Nuclear spin statistics of a spherical top: projector trace, symmetry number and spin corrections

1. Premises and conventions

I want the canonical partition function Z for the rotation and the nuclear spins of one molecule that contains identical nuclei, in a form that separates the symmetry number from the corrections due to spin statistics. I work from five premises.

Premise 1. The molecule is a rigid, non-linear frame of point nuclei. Its electronic and vibrational state is a single nondegenerate state, unchanged by those permutations of identical nuclei that a rotation of the frame can produce. The centre-of-mass motion is separated off and is not counted in Z.

Premise 2. The three principal moments of inertia have the same value Θ, and no field acts. The Hamiltonian H is the square of the angular momentum divided by 2Θ, and it does not act on the nuclear spins. Its levels are B J(J+1), with J = 0, 1, 2, … and B = ħ²/(2Θ). Thus B is an energy, and the zero of energy lies at J = 0.

Premise 3. A physical state is unchanged by the exchange of two identical nuclei of integer spin, and it changes sign under the exchange of two identical nuclei of half-integer spin.

Premise 4. H has no matrix elements between labelled frames that no rotation turns into one another, so there is no tunnelling between such frames.

Premise 5. All physical states, whatever their nuclear spin symmetry, are populated in canonical equilibrium at one temperature T.

I write k for the Boltzmann constant, β = 1/(kT) and s = βB. I take the angle α of a rotation in the range 0 ≤ α ≤ π, and absorb the sense of rotation in the direction of the axis.

2. The projector onto physical states

I label the nuclei 1, 2, … and start in the space of all functions of their positions xᵢ and spin projections μᵢ, with no symmetry imposed. Let Γ be the group of all permutations of identical nuclei, and |Γ| its order. A permutation P acts through a unitary operator O(P), which replaces the i-th argument (xᵢ, μᵢ) of a wave function by the position and spin projection of nucleus P(i). With this convention O(P)O(P′) = O(PP′), and O(P) is the product of a spatial operator and a spin operator.

I define sign(P) as the product, over the species of half-integer spin, of the parities of the permutations that P induces on those species. Species of integer spin contribute +1. Parities multiply, so sign(PP′) = sign(P) sign(P′). Since each permutation is a product of exchanges, premise 3 is equivalent to

O(P)ψ = sign(P)ψ for each P in Γ.   (1)

Now I form the operator

Λ = (1/|Γ|) Σ_P sign(P) O(P).   (2)

Multiplying by O(P′) and taking P′P as the new summation variable gives O(P′)Λ = sign(P′)Λ. Hence Λψ satisfies (1) for any ψ. If ψ already satisfies (1), each term of (2) returns ψ/|Γ|, so Λψ = ψ. These two facts give Λ² = Λ. The adjoint of O(P) is O(P⁻¹), and P⁻¹ has the same sign as P, so Λ is Hermitian. It is therefore the orthogonal projector onto the physical states.

Identical nuclei have equal masses, so H commutes with each O(P) and with Λ. By premise 5, Z is the trace of exp(−βH) over the physical states, which equals the trace of Λ exp(−βH) over the whole space. Because H does not act on the spins, each term of that trace factorises:

Z = (1/|Γ|) Σ_P sign(P) χ_spin(P) Tr_space[O(P) exp(−βH)].   (3)

Here χ_spin(P) is the trace of the spin part of O(P), and Tr_space is the trace of the spatial part over functions of the positions.

3. From permutations to rotations

Let aᵢ be the positions of the labelled nuclei in one reference arrangement, measured from the centre of mass. A rotation Ω produces the configuration xᵢ = Ωaᵢ. I call the set of all these configurations a version. Since the frame is non-linear, different rotations give different configurations, and a version is a copy of the rotation group SO(3). Relabelling identical nuclei carries a version into a version. The configuration space of the rigid molecule is the union of the distinct versions obtained in this way.

Let G be the subgroup of Γ that carries the reference version into itself. A permutation P belongs to G when there is a proper rotation R with Raᵢ = a_P(i) for all i. Two non-collinear vectors and their images fix a proper rotation, so P determines R. The positions are distinct, so R determines P. I therefore use the letter R for both. The permuted configuration has nucleus i at Ωa_P(i) = ΩRaᵢ, so on the reference version the permutation acts as

(Rψ)(Ω) = ψ(ΩR).

By the orbit–stabiliser theorem the number of versions is |Γ|/|G|.

By premise 4, exp(−βH) maps the functions on each version into functions on the same version. The spatial trace in (3) is then a sum over versions, and a version that P carries into a different one contributes zero, because the corresponding block of the operator is off the diagonal. I exchange the order of the two sums, so that for each version I sum over the permutations that leave it in place.

Those permutations form a subgroup conjugate to G. Conjugation changes neither sign(P), nor χ_spin(P), nor the spatial trace, so all versions contribute the same amount. The number of versions times the prefactor 1/|Γ| is 1/|G|, and I obtain the projector trace formula

Z = (1/|G|) Σ_R sign(R) χ_spin(R) Tr[R exp(−βH)].   (4)

The sum runs over the rotations in G, and Tr is the trace over functions on a single copy of SO(3).

4. The spin factor and the sign

I evaluate χ_spin(R) in the basis of product states with definite projections μᵢ. The permutation maps each basis state to a basis state, so the trace counts the basis states that are left unchanged. A basis state is unchanged when all nuclei within each cycle of the permutation have the same projection. A cycle of nuclei of spin I allows 2I + 1 values of this common projection, whatever its length. Hence

χ_spin(R) = ∏ (2I + 1), with one factor for each cycle of R.   (5)

A nucleus left in place counts as a cycle of length one. For the identity E, χ_spin(E) is the total number of nuclear spin states. A cycle of length ℓ is a product of ℓ − 1 exchanges, so it contributes (−1)^(ℓ−1) to sign(R) if its nuclei have half-integer spin, and +1 if they have integer spin.

5. The rotational trace as a sum over levels

By the Peter–Weyl theorem the Wigner functions D^J_MK(Ω), with J = 0, 1, 2, … and M, K = −J, …, J, form a complete orthogonal set on SO(3). They are eigenfunctions of H with energy B J(J+1). Since the matrices D^J represent the rotation group,

D^J_MK(ΩR) = Σ_K′ D^J_MK′(Ω) D^J_K′K(R).

Thus R leaves J and M unchanged and acts on the index K through the matrix D^J(R). The trace over one level is 2J + 1, from the values of M, times the trace χ_J of that matrix. A trace is unchanged by conjugation, so I may put the rotation axis along the quantisation axis. The matrix is then diagonal, and its trace is a geometric series:

χ_J(α) = Σ_K exp(−iKα) = sin((J + 1/2)α)/sin(α/2),   (6)

with χ_J(0) = 2J + 1. The rotational trace therefore depends on R through its angle α, and I write it as

Q(α) = Tr[R exp(−βH)] = Σ_J (2J + 1) χ_J(α) exp(−sJ(J+1)).   (7)

Since |χ_J| ≤ 2J + 1, this series converges absolutely and uniformly in α for each s > 0.

6. Resummation of the trace

To expose the behaviour at small s, I transform (7) by Poisson summation, first for 0 < α ≤ π. I put u = J + 1/2, so that 2J + 1 = 2u and J(J+1) = u² − 1/4, and I define

f(u) = u sin(αu) exp(−su²).

The term of (7) with index J is 2f(J + 1/2) exp(s/4)/sin(α/2). The function f is even, and the replacement J → −J − 1 reverses the sign of u. Twice the sum over J ≥ 0 is therefore the sum over all integers:

Q(α) = [exp(s/4)/sin(α/2)] Σ_J f(J + 1/2), with J from −∞ to ∞.   (8)

The function f is smooth, and it decreases with all its derivatives faster than any power of u, so the Poisson summation formula applies. The shift by 1/2 produces the phase exp(iπn) = (−1)ⁿ, and evenness reduces the Fourier transform to a cosine transform:

Σ_J f(J + 1/2) = Σ_n (−1)ⁿ ∫ f(u) cos(2πnu) du.   (9)

Both sums run over all integers, and the integrals here and in the next step run over the real line. I use

sin(αu) cos(2πnu) = (1/2)[sin((α + 2πn)u) + sin((α − 2πn)u)].

The replacement n → −n turns the second half into the first without changing (−1)ⁿ, so the two halves give equal sums. To do the remaining integral I start from the Gaussian integral

∫ cos(φu) exp(−su²) du = √(π/s) exp(−φ²/(4s)).

Differentiating with respect to φ and changing the sign gives

∫ u sin(φu) exp(−su²) du = √(π/s³) (φ/2) exp(−φ²/(4s)).   (10)

I insert (10), with φ = α + 2πn, into (9) and then into (8). With the abbreviation

q = √(π/s³) exp(s/4)

the result is

Q(α) = q Σ_n (−1)ⁿ [(α + 2πn)/(2 sin(α/2))] exp(−(α + 2πn)²/(4s)).   (11)

No term has been dropped, so (11) equals (7) for each s > 0. I now take the general angle, the half turn and the identity in turn.

For 0 < α < π, each n ≠ 0 has |α + 2πn| > α. At fixed α the term n = 0 therefore dominates as s → 0:

Q(α) ≈ √(π/s³) exp(s/4) [(α/2)/sin(α/2)] exp(−α²/(4s)).   (12)

The next term is n = −1. Its ratio to the term n = 0 is

[(2π − α)/α] exp(−π(π − α)/s).

At α = π this ratio equals 1 for all s, so the leading contribution of a half turn is twice the value of (12). The other terms pair off in the same way: for j = 0, 1, 2, …, the terms n = j and n = −j − 1 have opposite values of π + 2πn and opposite factors (−1)ⁿ, so they are equal. With the abbreviation

y = exp(−π²/s)

I obtain

Q(π) = πq Σ_j (−1)ʲ (2j + 1) y^((2j+1)²/4) = πq [y^(1/4) − 3y^(9/4) + …].   (13)

For the identity I take the limit α → 0, which the uniform convergence of (7) allows. The sum in (11) is the quotient of Σ_n (−1)ⁿ p(α + 2πn) and 2 sin(α/2), where p(φ) = φ exp(−φ²/(4s)). Since p is odd, the numerator vanishes at α = 0, as does the denominator. The denominator has derivative 1 there, and

p′(φ) = (1 − φ²/(2s)) exp(−φ²/(4s)).

The Gaussian factors permit differentiation term by term, and l'Hôpital's rule gives

Q(0) = q [1 + 2 Σ_n (−1)ⁿ⁺¹ (2π²n²/s − 1) y^(n²)], with n from 1 to ∞.   (14)

7. The symmetry number

The identity has sign(E) = 1. I take its leading part out of (4) as a common factor and write

Z = [χ_spin(E)/|G|] q (1 + δ),   (15)

δ = [Q(0)/q − 1] + Σ_(R≠E) sign(R) [χ_spin(R)/χ_spin(E)] Q(α_R)/q,   (16)

where α_R is the angle of R. The group G is finite, so the angles in this sum are bounded away from zero. By (11), (13) and (14), each term of δ then vanishes faster than any power of s as s → 0.

For comparison I compute the classical phase-space integral of a top with labelled nuclei. The orientations have total volume 8π² in the Euler-angle measure. Each of the three body-fixed components of the angular momentum contributes a Gaussian integral √(2πΘkT). Dividing by (2πħ)³ gives

Z_cl = 8π² (2πΘkT)^(3/2)/(2πħ)³ = √(π/s³).

Thus q = Z_cl exp(s/4), and the ratio of Z to χ_spin(E) Z_cl tends to 1/|G| as s → 0. The identity term of the projector has produced the symmetry number σ = |G|, the number of proper rotations that permute identical nuclei. The factors sign(R), which distinguish fermions from bosons, enter through δ and so leave no trace in the expansion of Z/Z_cl in powers of s.

8. The tetrahedral molecule

I now take a molecule XY₄, with X at the origin and four identical nuclei Y of mass m and spin I at the positions

(r/√3)(1, 1, 1), (r/√3)(1, −1, −1), (r/√3)(−1, 1, −1), (r/√3)(−1, −1, 1).

Each Y lies at the distance r from X. Summed over the four positions, the square of any one Cartesian coordinate gives 4r²/3, and the product of two different coordinates gives zero. The inertia tensor is therefore a multiple of the unit tensor, as premise 2 requires, with

Θ = m(4r² − 4r²/3) = 8mr²/3,   B = 3ħ²/(16mr²).   (17)

The nucleus X is a cycle of length one in each permutation. It multiplies Z by a constant spin factor, which I divide out from here on. I write g = 2I + 1 for the nuclei Y.

The group Γ consists of the 24 permutations of the four Y. Twelve of them are produced by the following rotations.

The identity has four cycles of length one, so χ_spin = g⁴.

Eight rotations by 2π/3, two about each bond, leave one Y in place and permute the other three cyclically. They have two cycles, so χ_spin = g².

Three rotations by π, about the coordinate axes, exchange the Y in two pairs. They also have two cycles, so χ_spin = g².

These are the twelve even permutations. A single exchange is produced by a reflection, and since the four positions span space, no other linear map produces it. Each odd permutation is a single exchange times an even permutation, so it has determinant −1 and is not a rotation. Hence there are two versions, σ = 12, and sign(R) = +1 throughout G for both integer and half-integer I. Formula (4) becomes

Z = (1/12) [g⁴ Q(0) + 8g² Q(2π/3) + 3g² Q(π)].   (18)

Inserting the level sums (7) gives a first form of the result:

Z = Σ_J (2J + 1) w_J exp(−sJ(J+1)),
w_J = (1/12) [g⁴ (2J + 1) + 8g² χ_J(2π/3) + 3g² (−1)ᴶ].   (19)

Here I used χ_J(π) = (−1)ᴶ from (6). The same equation gives χ_J(2π/3) = 1, 0, −1 when J leaves the remainder 0, 1, 2 on division by 3. For I = 1/2 the weights w_J of the levels J = 0 to 6 are 5, 3, 5, 11, 13, 11 and 21.

I can check the first weight by counting. At J = 0 the rotational function is constant, so the spin state must be invariant under G. There is one invariant state for each orbit of product states under G. For spin 1/2 the even permutations connect all product states with the same number of spins up, and this number runs from 0 to 4. That gives five states, in agreement with w₀ = 5. By (19), Z tends to this value as T → 0.

For the second form I need (11) at α = 2π/3. There sin(α/2) = √3/2 and α + 2πn = (2π/3)(1 + 3n), so

Q(2π/3) = [2π/(3√3)] q Σ_n (−1)ⁿ (1 + 3n) y^((1+3n)²/9)
= [2π/(3√3)] q [y^(1/9) + 2y^(4/9) − 4y^(16/9) − 5y^(25/9) + …].   (20)

The four terms shown come from n = 0, −1, 1 and −2. I insert (13), (14) and (20) into (18) and order the terms by their powers of y. The three lowest powers are 1/9, 1/4 and 4/9, and I collect all the others in a remainder ρ:

Z = (g⁴/12) √(π/s³) exp(s/4) (1 + δ),   δ = δ₁ + δ₂ + δ₃ + ρ,   (21)

δ₁ = [16π/(3√3 g²)] exp(−π²/(9s)),
δ₂ = (3π/g²) exp(−π²/(4s)),
δ₃ = [32π/(3√3 g²)] exp(−4π²/(9s)).

The term δ₁ is the contribution (12) of the eight threefold rotations. The term δ₂ is the doubled contribution of the three half turns. The term δ₃ is the term n = −1 of the threefold rotations, for which |α + 2πn| = 4π/3.

By (17), the exponent in δ₁ is π²/(9s) = 16π²mr²kT/(27ħ²). An isotopic substitution of all four Y at fixed r and T therefore acts on δ₁ in two ways. Doubling m squares the exponential factor, and changing I from 1/2 to 1 multiplies the prefactor by 4/9.

9. A bound on the remainder

I restrict s to 0 < s ≤ 1 and split the remainder as ρ = ρ₊ − ρ₋. The part ρ₊ = Q(0)/q − 1 comes from the identity, and −ρ₋ collects the omitted terms of (13) and (20). I use the Leibniz rule: an alternating series whose terms decrease in size to zero has a sum between zero and its first term.

The series for ρ₊ in (14) alternates and starts with a positive term. Its terms have the size 2(2t − 1) exp(−t), with t = π²n²/s. This function decreases for t > 3/2, and here t ≥ π². Hence

0 < ρ₊ < 2(2π²/s − 1) y < (4π²/s) y.

The omitted terms of the other rotations form three alternating series: n ≥ 1 in (20), n ≤ −2 in (20), and j ≥ 1 in (13). Each starts with a negative term. Within each series the sizes are proportional to φ exp(−φ²/(4s)), with φ = |α + 2πn| ≥ 8π/3. This function decreases for φ² > 2s, which holds here. Bounding each series by its first term gives

0 < ρ₋ < (1/g²) [(16π/(3√3)) (4y^(16/9) + 5y^(25/9)) + 9πy^(9/4)].

After division by y, the right side still increases with y and decreases with g. Its largest value for s ≤ 1 and g ≥ 1 is therefore reached at s = 1 and g = 1, where it is 0.0181. This is less than 4π², so ρ₋ is also below (4π²/s) y. Both parts are positive and lie below the same bound, and so does the size of their difference:

|ρ| < (4π²/s) exp(−π²/s) for 0 < s ≤ 1.   (22)

Under premises 1 to 5, the forms (19) and (21) thus hold for each s > 0, and (22) limits the error made by dropping ρ when s ≤ 1.

10. Energy, entropy and heat capacity

Per molecule, the canonical relations give the energy U = −B d(ln Z)/ds and the entropy S = k ln Z + U/T. Since ds/dT = −s/T, the heat capacity C = dU/dT is ks² d²(ln Z)/ds². From (21),

ln Z = ln(g⁴/12) + (1/2) ln π − (3/2) ln s + s/4 + ln(1 + δ).

With primes on δ for derivatives with respect to s, I find

U = (3/2)kT − B/4 − Bδ′/(1 + δ),   (23)

S/k = ln[(g⁴/12) √(π/s³)] + 3/2 + ln(1 + δ) − sδ′/(1 + δ),   (24)

C/k = 3/2 + s²δ″/(1 + δ) − [sδ′/(1 + δ)]².   (25)

The factor exp(s/4) shifts the energy by −B/4 and cancels from the entropy and the heat capacity. The constant g⁴/12 enters the entropy and drops out of U and C. The whole departure of C from 3k/2 is therefore carried by δ.

Each δᵢ is a constant times exp(−zᵢ), with z₁ = π²/(9s), z₂ = π²/(4s) and z₃ = 4π²/(9s). Because dzᵢ/ds = −zᵢ/s, differentiation gives sδᵢ′ = zᵢδᵢ and s²δᵢ″ = zᵢ(zᵢ − 2)δᵢ. Dropping ρ and writing Δ = δ₁ + δ₂ + δ₃, I obtain

C/k ≈ 3/2 + [Σᵢ zᵢ(zᵢ − 2)δᵢ]/(1 + Δ) − [(Σᵢ zᵢδᵢ)/(1 + Δ)]².   (26)

As s → 0 the leading correction is z₁(z₁ − 2)δ₁. It is positive for z₁ > 2, so C approaches 3k/2 from above at high temperature.

To test (26) without dropping anything, I differentiate the level sum (19) twice. With ε = J(J+1), and with angle brackets for the average over the terms of (19), this gives

C/k = s² (⟨ε²⟩ − ⟨ε⟩²).   (27)

11. Numerical illustration: NH₄⁺ as a free rotor

I model the ammonium ion as a free, rigid, regular tetrahedron that obeys premises 1 to 5. The four hydrogen nuclei have spin 1/2, so g = 2, and I take the hydrogen mass m = 1.008 amu as given. For the N–H distance I use the assumed round value r = 0.1 nm, so the numbers below belong to this model. The spin factor of the nitrogen nucleus is divided out, as in section 8.

Equation (17) gives Θ = 4.46 × 10⁻⁴⁷ kg m² and B = 0.778 meV, or B/k = 9.02 K. The prefactor g⁴/12 is 4/3. The coefficients of the exponentials in δ₁, δ₂ and δ₃ are 2.418, 2.356 and 4.837. At the four temperatures that I choose, s is below 1, so the bound (22) applies.

T in K | s | δ₁ | δ₂ | δ₃ | bound on the size of ρ
10 | 0.902 | 0.717 | 0.153 | 0.0374 | 7.77 × 10⁻⁴
20 | 0.451 | 0.213 | 0.00993 | 2.90 × 10⁻⁴ | 2.76 × 10⁻⁸
50 | 0.180 | 0.00555 | 2.72 × 10⁻⁶ | 1.34 × 10⁻¹⁰ | 3.88 × 10⁻²²
100 | 0.0902 | 1.27 × 10⁻⁵ | 3.14 × 10⁻¹² | 3.73 × 10⁻²¹ | 1.37 × 10⁻⁴⁵

At each of these temperatures δ₁ exceeds the sum of δ₂ and δ₃. Next I compare three values of Z: the symmetry-number form (4/3)q, the corrected form (4/3)q(1 + Δ), and the level sum (19) carried to J = 40. The last two columns give the heat capacity from the three corrections and from the level sum.

T in K | (4/3)q | (4/3)q(1 + Δ) | Z from (19) | C/k from (26) | C/k from (27)
10 | 3.4549 | 6.5911 | 6.5937 | 0.9800 | 1.0044
20 | 8.7297 | 10.676 | 10.676 | 1.6335 | 1.6335
50 | 32.249 | 32.429 | 32.429 | 1.6361 | 1.6361
100 | 89.180 | 89.182 | 89.182 | 1.5016 | 1.5016

At 10 K the symmetry-number form supplies a fraction 0.524 of the level sum. The three corrections account for the rest up to a remainder ρ = 7.42 × 10⁻⁴, which lies inside the bound 7.77 × 10⁻⁴. The heat capacity is below 3k/2 at this temperature and above 3k/2 at the other three.

Down to what temperature do the three corrections describe the heat capacity? I plot C/k against T for the model ion, with g = 2 and B/k = 9.02 K, from the level sum (27), from (26), and from (26) with δ₁ alone. The term δ₁ already gives the rise above the value 3/2 of the symmetry-number form, while the three corrections together follow the level sum through its maximum and down to about s = 1, below which temperature they depart from it and miss its fall towards zero.

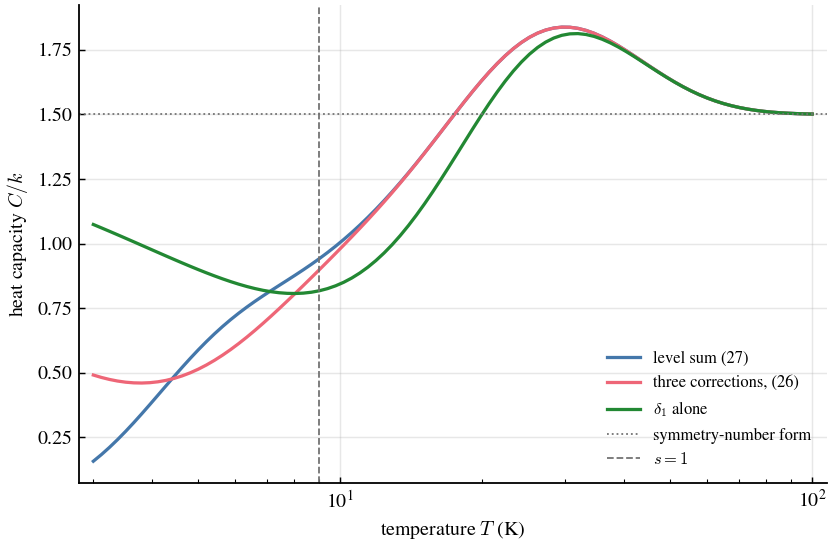

At 50 K the relative correction to Z has fallen to Δ = 0.00555, while C/k still exceeds 3/2 by 0.136. The heat capacity responds more strongly because δ₁ enters (26) multiplied by z₁(z₁ − 2), which is 24.8 there.

Each δᵢ decreases as T rises, so Δ passes through the value 0.01 at a single temperature. Solving Δ = 0.01 gives s = 0.200 and T = 45.2 K. Above this temperature the spin correction Δ to the partition function of the model ion, taken relative to the form with symmetry number 12, is smaller than 0.01.